Question

Can I get the level shifts of a nearly parabolic quantum well without wavefunctions?

I am modelling an electron in a graded AlGaAs well. In my model the conduction-band edge is a parabola plus a small quartic term, so that in oscillator units the Hamiltonian is H = p²/2 + x²/2 + λx⁴. I want the levels through second order in λ. Can they be obtained from the hypervirial and Hellmann–Feynman theorems, with no wavefunctions and no sum over states? I would like to see the whole argument, an independent derivation to compare it with, and the assumptions behind each. How large are the shifts for a concrete well?

Answer

Yes, provided that you supply the unperturbed energies n + 1/2.

Take ħ = m = 1, so that [x, p] = i and H = p²/2 + V(x) on the whole line, with V a real polynomial. Let ψ be a normalised bound state of energy E which, together with its derivatives, falls off faster than any power of x. Angle brackets denote expectation values in this state, and primes denote derivatives with respect to x. Then for each integer N ≥ 1

2N E⟨x^(N−1)⟩ = 2N⟨x^(N−1) V⟩ + ⟨x^N V′⟩ − (1/4)N(N−1)(N−2)⟨x^(N−3)⟩.   (1)

A term whose numerical coefficient is zero is dropped, so no negative power of x occurs. For V = x²/2 + λx⁴ with λ ≥ 0, the level n = 0, 1, 2, … has, as λ → 0 at fixed n, the energy

E = n + 1/2 + (3/4)λ(2n² + 2n + 1) − (λ²/8)(34n³ + 51n² + 59n + 21) + O(λ³).   (2)

Route A obtains (1) from commutators and turns it into (2) with the Hellmann–Feynman theorem. Route B obtains (1) from a differential equation for the probability density, and (2) by constructing the perturbed wavefunction. In both I write

ν = n + 1/2,   E = ε₀ + ε₁λ + ε₂λ² + …,   ε₀ = ν.

Route A: commutators and the Hellmann–Feynman theorem

A1. The moment relation

Let W be an operator such that H can be moved across the scalar product in ⟨ψ|HWψ⟩. That product then equals ⟨Hψ|Wψ⟩ = E⟨W⟩. Since ⟨ψ|WHψ⟩ is also E⟨W⟩, the difference vanishes:

⟨[H, W]⟩ = 0.   (3)

This is the hypervirial theorem. We apply it to two operators and eliminate the momentum between the results.

For a polynomial f(x) we have [p, f] = −if′, and therefore

[H, f] = −(i/2)(pf′ + f′p) = −if′p − (1/2)f″.   (4)

Replace f by f′ in (4) and use (3) with W = f′. This expresses an average linear in p through an average of a function of x:

⟨f″p⟩ = (i/2)⟨f‴⟩.   (5)

Next take W = fp. The product rule for commutators, with (4) and [H, p] = iV′, gives

[H, fp] = [H, f]p + f[H, p] = −if′p² − (1/2)f″p + ifV′.

Set its average to zero, insert (5) and divide by i:

⟨f′p²⟩ = ⟨fV′⟩ − (1/4)⟨f‴⟩.   (6)

On the left, p² stands next to the ket, where the eigenvalue equation gives p²ψ = 2(E − V)ψ. Hence

2E⟨f′⟩ = 2⟨f′V⟩ + ⟨fV′⟩ − (1/4)⟨f‴⟩.

The choice f = x^N is (1). For N = 1 it reads 2(E − ⟨V⟩) = ⟨xV′⟩, which is the virial theorem.

A2. The quartic well

Write X(q) = ⟨x^q⟩ for the moments, with X(0) = 1. Inserting V = x²/2 + λx⁴ and V′ = x + 4λx³ in (1) and collecting equal powers gives

(N+1)X(N+1) = 2N E X(N−1) − (2N+4)λX(N+3) + (1/4)N(N−1)(N−2)X(N−3).   (7)

Odd values of N connect the even moments among themselves. For N = 1, 3 and 5,

X(2) = E − 3λX(4),
X(4) = (3/2)E X(2) + 3/8 − (5/2)λX(6),
X(6) = (5/3)E X(4) + (5/2)X(2) − (7/3)λX(8).

Each line brings in a higher moment, but that moment carries a factor λ, so it is needed to one order less than the rest. The energy is still unknown, and it takes one more relation to fix it.

A3. Closing the system

Differentiate E = ⟨ψ|H|ψ⟩ with respect to λ. The two terms in which ψ is differentiated add up to E times the derivative of ⟨ψ|ψ⟩, which is zero because the norm is fixed. What remains is the Hellmann–Feynman theorem,

dE/dλ = ⟨∂H/∂λ⟩ = X(4).   (8)

Assume that each moment has an expansion

X(q) = a(q,0) + a(q,1)λ + a(q,2)λ² + …

Normalisation requires a(0,0) = 1 and a(0,k) = 0 for k ≥ 1, and we define a(q,−1) = 0. Integrating (8) from 0 to λ gives the expansion of the energy, with

εₖ₊₁ = a(4,k)/(k+1).   (9)

The coefficient of λ^k in (7) is

(N+1)a(N+1,k) = 2N Σⱼ εⱼ a(N−1,k−j) − (2N+4)a(N+3,k−1) + (1/4)N(N−1)(N−2)a(N−3,k),   (10)

where j runs from 0 to k.

These two equations determine the series by induction. Suppose that ε₀, …, εₖ and the moments of order below k are known. Then (10) with N = 1, 3, 5, … gives a(2,k), a(4,k), a(6,k), … in turn, and (9) gives εₖ₊₁, which starts the next round. The work is finite at each order: a(q,k) calls for moments of order k−1 up to the power q+2, so the energy coefficient of order K calls for unperturbed moments up to the power 2(K+1). For K = 2 the three lines displayed below (7) suffice.

A4. The coefficients

At order λ⁰ those three lines give

a(2,0) = ν,
a(4,0) = (3/2)ν² + 3/8,
a(6,0) = (5/3)ν a(4,0) + (5/2)ν = (5/2)ν³ + (25/8)ν.

By (9) with k = 0,

ε₁ = (3/2)ν² + 3/8 = (3/4)(2n² + 2n + 1).

At order λ¹ the first line gives

a(2,1) = ε₁ − 3a(4,0) = −2ε₁,   (11)

and the second gives

a(4,1) = (3/2)[ν a(2,1) + ε₁a(2,0)] − (5/2)a(6,0)
= −(3/2)νε₁ − (5/2)a(6,0)
= −(17/2)ν³ − (67/8)ν.

By (9) with k = 1, and then with ν = n + 1/2,

ε₂ = −(17/4)ν³ − (67/16)ν = −(1/8)(34n³ + 51n² + 59n + 21).

This completes (2). The state entered through its expectation values, and its form was not needed at any step.

Route B: the Schrödinger equation and its solutions

B1. The moment relation from the density

In the position representation the eigenvalue equation is

ψ″ = 2(V − E)ψ.

The Wronskian of two solutions with the same E is constant. For two bound states it vanishes at infinity, so it is zero and the solutions are proportional. The level is thus nondegenerate, and because the complex conjugate of ψ solves the same equation, ψ can be chosen real.

Put ρ = ψ² and differentiate three times, removing ψ″ each time it appears:

ρ′ = 2ψψ′,
ρ″ = 2(ψ′)² + 4(V − E)ρ,
ρ‴ = 4ψ′ψ″ + 4ρV′ + 4(V − E)ρ′.

Since 4ψ′ψ″ = 8(V − E)ψψ′ = 4(V − E)ρ′, the density obeys a linear equation of its own:

ρ‴ = 8(V − E)ρ′ + 4ρV′.   (12)

Multiply (12) by x^N and integrate over x. Three integrations by parts turn the left side into −N(N−1)(N−2)⟨x^(N−3)⟩ plus end terms. One integration by parts turns the first term on the right into −8N⟨x^(N−1)(V − E)⟩ − 8⟨x^N V′⟩ plus an end term, and the last term is 4⟨x^N V′⟩. Collecting the end terms on the left,

S − N(N−1)(N−2)⟨x^(N−3)⟩ = −8N⟨x^(N−1)(V − E)⟩ − 4⟨x^N V′⟩,   (13)

where S is the value at the upper end minus the value at the lower end of

x^N ρ″ − N x^(N−1) ρ′ + N(N−1)x^(N−2) ρ − 8x^N (V − E)ρ.

The assumed decay of ψ makes S = 0. Dividing (13) by 4 and solving for the term that contains E gives (1).

B2. The perturbed wavefunction

The series can now be derived without (1) or (8), by Rayleigh–Schrödinger theory. Let φₙ be the real orthonormal eigenfunctions of H₀ = p²/2 + x²/2, with energies n + 1/2. Expand

ψ = φₙ + λχ₁ + λ²χ₂ + …

For this step, scale ψ so that χ₁, χ₂, … are orthogonal to φₙ. The scaling does not affect E, and the squared norm becomes 1 + O(λ²). The first and second orders of (H₀ + λx⁴)ψ = Eψ are

(H₀ − ν)χ₁ = (ε₁ − x⁴)φₙ,
(H₀ − ν)χ₂ = (ε₁ − x⁴)χ₁ + ε₂φₙ.

Define M(r,n) = ⟨φᵣ|x⁴|φₙ⟩, which is real and symmetric. Projecting the first equation on φₙ gives ε₁. Projecting it on φᵣ with r ≠ n gives the components of χ₁. Projecting the second equation on φₙ gives ε₂ = ⟨φₙ|x⁴|χ₁⟩. Thus

ε₁ = M(n,n),   χ₁ = Σᵣ φᵣ M(r,n)/(n − r),   ε₂ = Σᵣ M(r,n)²/(n − r),   (14)

with r = n omitted from both sums.

B3. The matrix elements

With the phases chosen so that each Hermite polynomial has a positive leading coefficient, their three-term recurrence reads

xφₙ = [√(n+1) φₙ₊₁ + √n φₙ₋₁]/√2.

Applying it twice gives

x²φₙ = (1/2)[bₙφₙ₊₂ + (2n+1)φₙ + bₙ₋₂φₙ₋₂],

where bₙ = √((n+1)(n+2)) for n ≥ 0, and b is zero for a negative index. Applying x² once more produces five terms, whose coefficients are

M(n+4,n) = bₙbₙ₊₂/4 = (1/4)√((n+1)(n+2)(n+3)(n+4)),
M(n+2,n) = bₙ[(2n+5) + (2n+1)]/4 = (1/2)(2n+3)√((n+1)(n+2)),
M(n,n) = [bₙ² + (2n+1)² + bₙ₋₂²]/4 = (3/4)(2n² + 2n + 1),
M(n−2,n) = bₙ₋₂[(2n+1) + (2n−3)]/4 = (1/2)(2n−1)√(n(n−1)),
M(n−4,n) = bₙ₋₂bₙ₋₄/4 = (1/4)√(n(n−1)(n−2)(n−3)).

The last two expressions vanish whenever the lower state would have a negative index, so the lowest levels need no separate treatment. The middle line is ε₁, in agreement with (2).

B4. The sum

In the sum for ε₂, the states n ± 4 have the denominators ∓4 and the states n ± 2 have the denominators ∓2. Pairing them gives ε₂ = −P/64 − Q/8, with

P = (n+1)(n+2)(n+3)(n+4) − n(n−1)(n−2)(n−3) = 8(2n³ + 3n² + 7n + 3),
Q = (2n+3)²(n+1)(n+2) − (2n−1)²n(n−1) = 32n³ + 48n² + 52n + 18.

The fourth powers of n cancel within each pair, and

ε₂ = −(1/8)(P/8 + Q) = −(1/8)(34n³ + 51n² + 59n + 21).

This is (2) again.

The wavefunction also reproduces the moment correction (11). The first-order change of ⟨x²⟩ has the coefficient 2⟨φₙ|x²|χ₁⟩, to which the components n ± 2 of χ₁ contribute:

2⟨φₙ|x²|χ₁⟩ = (1/4)[(2n−1)n(n−1) − (2n+3)(n+1)(n+2)] = −(3/2)(2n² + 2n + 1) = −2ε₁.

What each route assumes

Both routes start from a one-dimensional Hamiltonian with constant mass and from a bound eigenstate of it. Relation (1) involves no expansion, so it holds at any λ ≥ 0. For (2), both routes take the oscillator spectrum n + 1/2 as known, and both assume that expansions in powers of λ exist at fixed n, with a remainder of the next order. Neither uses or proves convergence of the infinite series.

Route A needs four further things.

• Equation (3) must hold for W = f′ and W = fp. The functions Wψ must therefore lie in the domain on which H is self-adjoint, which the assumed decay ensures.

• The normalised state must be differentiable in λ, so that (8) holds, and the energy and the moments must go over into their oscillator values as λ → 0.

• The potential must turn (1) into a relation among moments, as a polynomial does. The harmonic term supplies the nonzero factor N+1 on the left of (10), which lets us solve for each new moment.

• The value of ε₀ must be put in from outside. Equations (9) and (10) can be solved for any number ν, so they do not quantise the energy. The label of the state enters through ν = n + 1/2 and nowhere else.

Route A uses neither the completeness of the oscillator states nor a matrix element between different states.

Route B needs a real ψ that can be differentiated three times, and S = 0, to reach (1). To reach (2) it needs an expansion of the wavefunction itself, the completeness of the φᵣ, their recurrence, and a nondegenerate unperturbed level, so that the denominators in (14) are nonzero. The sums are finite because x⁴ changes the index by at most four. It does not use the Hellmann–Feynman theorem.

The domain condition of Route A and the condition S = 0 of Route B exclude the same end terms. To see that they are needed, put V = 0 between hard walls at x = 0 and x = w. Relation (1) with N = 1 would give E = 0. The ground state ψ = √(2/w) sin(πx/w) has ρ = ρ′ = 0 at the walls, but ρ″ = 2(ψ′)² there, so S = 4π²/w². Equation (13) then gives 8E = S, or E = π²/(2w²), the energy of that state. In Route A the corresponding step fails at (3), because xpψ does not vanish at x = w and so lies outside the domain of H.

The graded well

Model the electron by a single band with a constant effective mass m*, moving along the growth direction z in the band-edge profile

U(z) = U₂(z/L)² + U₄(z/L)⁴.

The profile is taken to hold for all z, the in-plane momentum is zero, and the non-parabolic correction is the U₄ term. Define

ω = √(2U₂/(m*L²)),   ℓ = √(ħ/(m*ω)),   x = z/ℓ.

Dividing the Hamiltonian by ħω brings it to the form p²/2 + x²/2 + λx⁴. Since ℓ²/L² = ħω/(2U₂), the coupling is

λ = U₄ℓ⁴/(ħωL⁴) = U₄ħω/(4U₂²).

Take the assumed model parameters m* = 0.07 electron masses, L = 40 nm, U₂ = 200 meV and U₄ = 40 meV. The numbers that follow belong to this model and are not properties of the alloy. They are ħω = 16.50 meV, ℓ = 8.12 nm and λ = 0.00412.

The table lists the three terms of (2) multiplied by ħω, and their sum. The last column gives the eigenvalues of the matrix of H in the lowest 30 oscillator states, built from the elements in B3. All energies are in meV.

n | harmonic | first order | second order | sum | matrix
0 | 8.2484 | 0.0510 | -0.0007 | 8.2986 | 8.2987
1 | 24.7451 | 0.2551 | -0.0058 | 24.9944 | 24.9947
2 | 41.2418 | 0.6633 | -0.0216 | 41.8836 | 41.8849
3 | 57.7385 | 1.2757 | -0.0552 | 58.9589 | 58.9633

In each row, before rounding, the sum differs from the matrix eigenvalue by less than a tenth of the magnitude of the second-order term.

The matrix eigenvalue runs between the two truncations of (2) as the quartic term grows: first order overestimates the shift, and the second-order term corrects it too far. The curves show the shift of the level n = 3 from its harmonic value against U₄, with m* = 0.07 electron masses, L = 40 nm and U₂ = 200 meV held fixed. At the marked U₄ = 40 meV of the table the second-order curve cannot be told from the matrix result, but the two separate clearly when U₄ is several times larger.

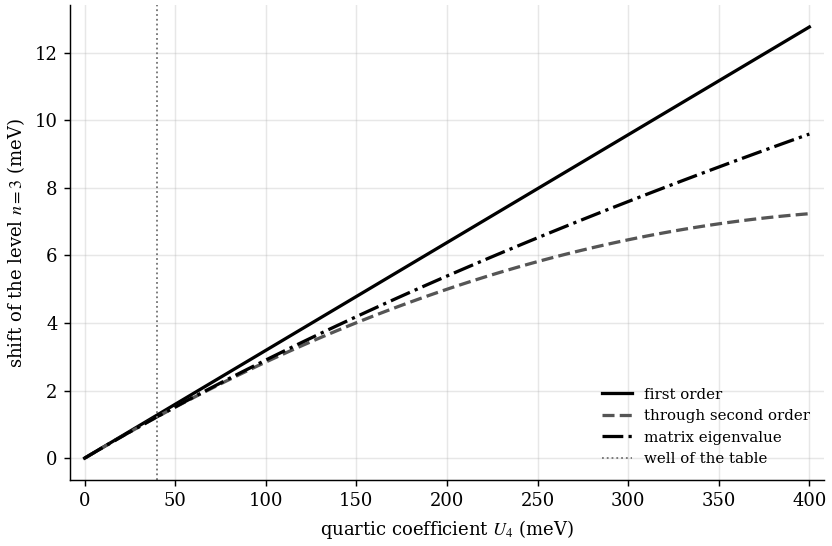

Subtracting (2) for level n from (2) for level n+1 gives, through second order, the spacing

Δ(n) = ħω[1 + 3λ(n+1) − (3/4)λ²(17(n+1)² + 7)].

The equal spacings of the parabola become Δ(0) = 16.70 meV, Δ(1) = 16.89 meV and Δ(2) = 17.08 meV, increasing up this part of the ladder.

The width of each state follows from (11): ⟨z²⟩ = ℓ²(ν − 2λε₁) through first order. For the ground state this is (ℓ²/2)(1 − 3λ), so to that order the quartic term lowers the mean square width in the model well by 1.24%.